Dear colleague,

The (311) facet of your germanium ridge, lying between (100) and (111), widens if and only if its normal growth rate obeys $\sqrt{11}\,v_{311}<2v_{100}+\sqrt3\,v_{111}$. I derive this below from three moving planes, the fewest that give a facet two neighbours, and compare it with the criterion for arbitrary angles. I then follow a ridge in a window of finite width, where the (100) top can close and a second condition decides whether the (311) facet lasts.

\paragraph{The model.}
Take a (100) substrate under a mask with a long stripe window along $[0\,1\,\bar1]$. The crystal is uniform along the stripe, so its cross-section describes it. Let $z$ be the height along the substrate normal, measured from the upper face of the mask, and $x$ the lateral coordinate across the stripe, measured from the middle of the window. Number the facets 1 for (100), 2 for (311) and 3 for (111). Their outward unit normals, written as $(x,z)$, are
\begin{equation}
\mathbf n_1=(0,1),\qquad
\mathbf n_2=\frac{(\sqrt2,\,3)}{\sqrt{11}},\qquad
\mathbf n_3=\frac{(\sqrt2,\,1)}{\sqrt3}.
\label{normals}
\end{equation}
Plane $i$ is the set of points with $\mathbf n_i\cdot\mathbf r=h_i$, and the three distances $h_i$ are the variables of the model.

I make three assumptions. First, the cross-section above the mask is the convex region bounded by these planes, their mirror images in $x=0$ and the plane $z=0$; no other orientation forms. Second, each plane advances along its normal at a constant rate $v_i=dh_i/dt>0$, whatever the width of its facet. Third, growth is selective: nothing nucleates on the mask, and the foot of the crystal slides over it without a change of rate.

The second assumption is met if every facet receives the same constant flux $\Phi$ of germane molecules, each molecule leaves its germanium atom on facet $i$ with a fixed probability $\sigma_i$, and no atoms pass from one facet to another. With $\Omega$ the volume per atom in the crystal,
\begin{equation}
v_i=\Omega\,\sigma_i\,\Phi .
\label{rates}
\end{equation}

\paragraph{Solution for the three planes.}
The square roots in the normals are absorbed by the scaled distances and rates
\begin{equation}
u_1=h_1,\quad u_2=\sqrt{11}\,h_2,\quad u_3=\sqrt3\,h_3,\qquad
w_i=\frac{du_i}{dt},
\end{equation}
so that $u_i(t)=u_i(0)+w_it$. The right half of the ridge, $x\ge0$ and $z\ge0$, is then the region
\begin{equation}
z\le u_1,\qquad 3z+\sqrt2\,x\le u_2,\qquad z+\sqrt2\,x\le u_3 .
\label{region}
\end{equation}
Add twice the first inequality to the third. Every point allowed by the (100) and (111) planes satisfies $3z+\sqrt2\,x\le 2u_1+u_3$, with equality at the corner where those two planes meet. The (311) plane therefore cuts this corner off if and only if
\begin{equation}
D=2u_1+u_3-u_2
\label{D}
\end{equation}
is positive. The coefficients are those of the index sum: $(3,1,1)$ is twice $(1,0,0)$ plus $(1,1,1)$.

To find the width, solve the equalities in (\ref{region}) in pairs. The upper and lower edges of the (311) facet lie at
\begin{equation}
(x_{12},z_{12})=\Bigl(\frac{u_2-3u_1}{\sqrt2},\;u_1\Bigr),\qquad
(x_{23},z_{23})=\Bigl(\frac{3u_3-u_2}{2\sqrt2},\;\frac{u_2-u_3}{2}\Bigr).
\label{corners}
\end{equation}
They are separated by $3D/(2\sqrt2)$ laterally and by $D/2$ in height. The width $L_2$ measured along the slope, and its rate of change, are thus
\begin{equation}
L_2=\sqrt{\frac{11}{8}}\;D,\qquad
\frac{dL_2}{dt}=\sqrt{\frac{11}{8}}\,\bigl(2v_1+\sqrt3\,v_3-\sqrt{11}\,v_2\bigr).
\label{width}
\end{equation}
As long as (100) and (111) are its neighbours, the facet widens when $v_2$ is below
\begin{equation}
v_c=\frac{2v_1+\sqrt3\,v_3}{\sqrt{11}}
=0.603\,v_1+0.522\,v_3 ,
\label{vcGe}
\end{equation}
keeps its width when $v_2=v_c$, and shrinks when $v_2>v_c$. In the last case, if both neighbours persist, it vanishes at
\begin{equation}
t_*=\frac{D(0)}{w_2-2w_1-w_3}.
\label{tstar}
\end{equation}
With the rates (\ref{rates}) the condition for widening reads $\sqrt{11}\,\sigma_2<2\sigma_1+\sqrt3\,\sigma_3$. A change of germane flux at fixed $\sigma_i$ rescales the time and leaves the sequence of shapes unchanged.

\paragraph{Comparison with the general criterion.}
Now take any three consecutive facets of a convex cross-section. Let $A$ be the angle between normals 1 and 2, and $B$ the angle between normals 2 and 3, both positive, with $A+B<\pi$. Use a coordinate $\xi$ along facet 2, increasing towards facet 3, and a second coordinate along its normal. In this frame $\mathbf n_1=(-\sin A,\cos A)$, $\mathbf n_2=(0,1)$ and $\mathbf n_3=(\sin B,\cos B)$. A point of plane 2 lies inside the other two planes if
\begin{equation}
\frac{h_2\cos A-h_1}{\sin A}\le\xi\le\frac{h_3-h_2\cos B}{\sin B}.
\end{equation}
The length of this interval is
\begin{equation}
L_2=\frac{h_1\sin B+h_3\sin A-h_2\sin(A+B)}{\sin A\,\sin B},
\label{Lgen}
\end{equation}
and its time derivative is
\begin{equation}
\frac{dL_2}{dt}=(\cot A+\cot B)\,(v_c-v_2),\qquad
v_c=\frac{v_1\sin B+v_3\sin A}{\sin(A+B)} .
\label{general}
\end{equation}
The prefactor equals $\sin(A+B)/(\sin A\sin B)$, which is positive because $A+B<\pi$. Facet 2 therefore widens if and only if $v_2<v_c$.

The threshold has a geometric meaning. Extend planes 1 and 3 until they meet. Their corner moves with the velocity $\mathbf V$ fixed by $\mathbf n_1\cdot\mathbf V=v_1$ and $\mathbf n_3\cdot\mathbf V=v_3$. The components given above satisfy
\begin{equation}
\mathbf n_2\sin(A+B)=\mathbf n_1\sin B+\mathbf n_3\sin A ,
\label{normalsum}
\end{equation}
so $v_c=\mathbf n_2\cdot\mathbf V$. Facet 2 widens when it falls behind the corner that it cuts off, and shrinks when it catches up with it.

For your facets, the scalar products of the normals (\ref{normals}) give $\cos A=3/\sqrt{11}$, $\cos B=5/(\sqrt3\,\sqrt{11})$ and $\cos(A+B)=1/\sqrt3$, that is, $A=25.24^\circ$ and $B=29.50^\circ$. Hence
\begin{equation}
\frac{\sin B}{\sin(A+B)}=\frac{2}{\sqrt{11}},\qquad
\frac{\sin A}{\sin(A+B)}=\frac{\sqrt3}{\sqrt{11}},\qquad
\cot A+\cot B=\frac{11}{\sqrt8}.
\end{equation}
With these values (\ref{general}) reproduces both the rate (\ref{width}) and the threshold (\ref{vcGe}), and (\ref{normalsum}) becomes the index sum noted after (\ref{D}). The two weights add up to 1.125, which exceeds one. If $v_1=v_3$, the (311) facet can thus grow faster than both neighbours, by anything less than 12.5 per cent, and still widen.

\paragraph{When a neighbour is lost.}
Equation (\ref{general}) holds while facets 1 and 3 bound facet 2. To go beyond that interval, note that every plane that crosses plane 2 limits $\xi$ from one side, by a linear function of time. The right end of the facet is the least of the upper limits, and the left end is the greatest of the lower limits. Their difference is a concave function of time: a change of neighbour can lower $dL_2/dt$ but cannot raise it. A facet with $v_2>v_c$ consequently disappears no later than the time extrapolated from its initial rate of shrinking, and it does not return. A facet with $v_2<v_c$ widens at first, but its later fate depends on the neighbours that it acquires.

In the ridge this can be followed in closed form. While all the facets are present, the full width $L_1=2x_{12}$ of the top and the width $L_3=z_{23}/\sin(A+B)$ of each (111) wall are
\begin{equation}
L_1=\sqrt2\,(u_2-3u_1),\qquad L_3=\sqrt{\frac38}\,(u_2-u_3).
\label{others}
\end{equation}
The walls lengthen if $w_2>w_3$. The top narrows if $w_2<3w_1$, and provided the (311) facet is still there it closes at
\begin{equation}
t_{\rm top}=\frac{u_2(0)-3u_1(0)}{3w_1-w_2}.
\label{ttop}
\end{equation}
From then on the (311) facet meets its mirror image at $x=0$.

At any time, therefore, the facet starts at the larger of $x_{12}$ and $0$. It ends at the smaller of $x_{23}$ and $u_2/\sqrt2$, the latter being the point where its plane reaches the mask. Dividing the four possible lateral extents by $\cos A$ gives
\begin{equation}
L_2=\min\Bigl\{\sqrt{\tfrac{11}{8}}\,D,\;\;
\tfrac13\sqrt{\tfrac{11}{8}}\,(3u_3-u_2),\;\;
\sqrt{\tfrac{11}{2}}\,u_1,\;\;
\tfrac13\sqrt{\tfrac{11}{2}}\,u_2\Bigr\},
\label{full}
\end{equation}
and the facet is absent when this minimum is not positive. The last two entries are positive and increasing, so they cannot remove it. The second entry applies once the top has closed and while the walls remain. It increases if $w_2<3w_3$, that is, if $v_2$ is below
\begin{equation}
v_c'=\frac{3\sqrt3}{\sqrt{11}}\,v_3=1.57\,v_3 .
\label{vprime}
\end{equation}
The general criterion gives the same threshold when the mirror facet is taken as facet 1. Doubling $A$ and replacing $v_1$ by $v_2$ in (\ref{general}) turns $v_2<v_c$ into $v_2<v_3\cos A/\cos(A+B)$, which is $v_2<v_c'$. For $v_2>v_c'$ the second entry of (\ref{full}) reaches zero at
\begin{equation}
t_{\rm end}=\frac{3u_3(0)-u_2(0)}{w_2-3w_3}.
\label{tend}
\end{equation}

A (311) facet that is present at the start thus lasts for all time if and only if
\begin{equation}
v_2\le\min(v_c,\,v_c').
\label{survival}
\end{equation}
The second threshold is the lower one when $3w_3<2w_1+w_3$, that is, when $\sqrt3\,v_3<v_1$. In that case there is a range $v_c'<v_2<v_c$ in which the facet first widens and later disappears.

\paragraph{A ridge with numbers.}
I assume the rates $v_1=1$~nm/s and $v_3=0.2$~nm/s, and three trial values of $v_2$: 0.25, 0.5 and 0.8~nm/s. All five are parameters of the model, and the widths and times below are results for that model. The thresholds are $v_c=0.707$~nm/s and $v_c'=0.313$~nm/s, so the trial values fall one in each regime.

At $t=0$ let the foot of the ridge span a window of width $W=400$~nm, with $L_2=50$~nm and $L_3=50$~nm. The foot lies at $x=u_3/\sqrt2$, so $u_3(0)=W/\sqrt2=283$~nm. Equation (\ref{others}) then gives $u_2(0)=364$~nm, and (\ref{width}) with (\ref{D}) gives the height $u_1(0)=62.1$~nm. The top is initially 252~nm wide. In all three cases $w_2>w_3$, so the (111) walls persist.

\begin{center}
\begin{tabular}{lccc}
\hline
 & case a & case b & case c\\
\hline
$v_2$ (nm/s) & 0.25 & 0.5 & 0.8\\
initial $dL_2/dt$ (nm/s) & $1.78$ & $0.807$ & $-0.360$\\
$t_{\rm top}$ (s) & 82.0 & 133 & --\\
$L_2$ at $t_{\rm top}$ (nm) & 196 & 157 & --\\
$dL_2/dt$ after $t_{\rm top}$ (nm/s) & $0.0821$ & $-0.242$ & --\\
(311) vanishes at (s) & never & 782 & 139\\
\hline
\end{tabular}
\end{center}

In case a the facet satisfies (\ref{survival}). It widens more slowly once the top has closed, and the ridge keeps a roof of two (311)-type facets on (111)-type walls. In case b it reaches its greatest width at $t_{\rm top}$, then shrinks and vanishes at $t_{\rm end}$, leaving a triangle bounded by the two walls. In case c it shrinks from the start and vanishes at $t_*$, while the top is still 184~nm wide; the dashes mark the entries that then do not apply. In this last case (311) grows more slowly than (100) and is lost nevertheless, because its rate exceeds the weighted sum (\ref{vcGe}).

Equation (\ref{full}) gives the width $L_2$ throughout growth, and the figure shows it for the three trial values of $v_2$, with $v_1=1$~nm/s, $v_3=0.2$~nm/s and the same initial ridge in the 400~nm window. The curves of cases a and b bend where the top closes, at 82.0 and 133~s, and only that of case a goes on rising. The width reaches zero at $t_*=139$~s in case c and at $t_{\rm end}=782$~s in case b.

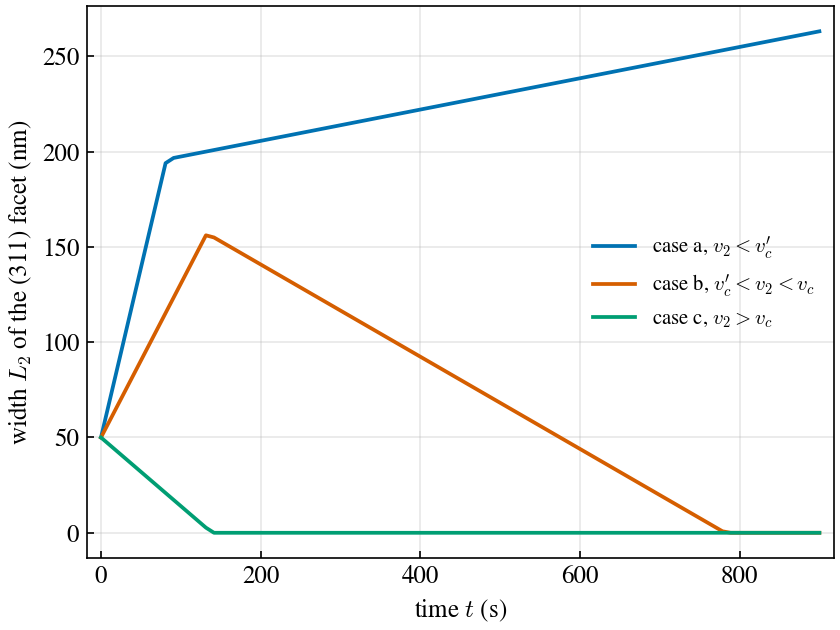

\paragraph{What to measure.}
You can apply the criterion to a single cross-section in which the growth surface has been marked at two moments. Measure the thickness $d_i$ between the marks along the normal of each facet, so that $d_i$ is the increase of $h_i$. By (\ref{width}), the width of the (311) facet has changed between the marks by
\begin{equation}
\Delta L_2=\sqrt{\frac{11}{8}}\,\bigl(2d_1+\sqrt3\,d_3-\sqrt{11}\,d_2\bigr).
\label{marks}
\end{equation}
This is a relation between positions of planes. It requires the three facets to be flat and present at both moments, and it holds even if the rates vary in between. For the first 100~s of case b, the thicknesses are $d_1=100$~nm, $d_2=50$~nm and $d_3=20$~nm, and $\Delta L_2=80.7$~nm. If the rates are constant, the same three thicknesses also decide the later fate of the facet through (\ref{survival}): it lasts if and only if $\sqrt{11}\,d_2$ exceeds neither $2d_1+\sqrt3\,d_3$ nor $3\sqrt3\,d_3$.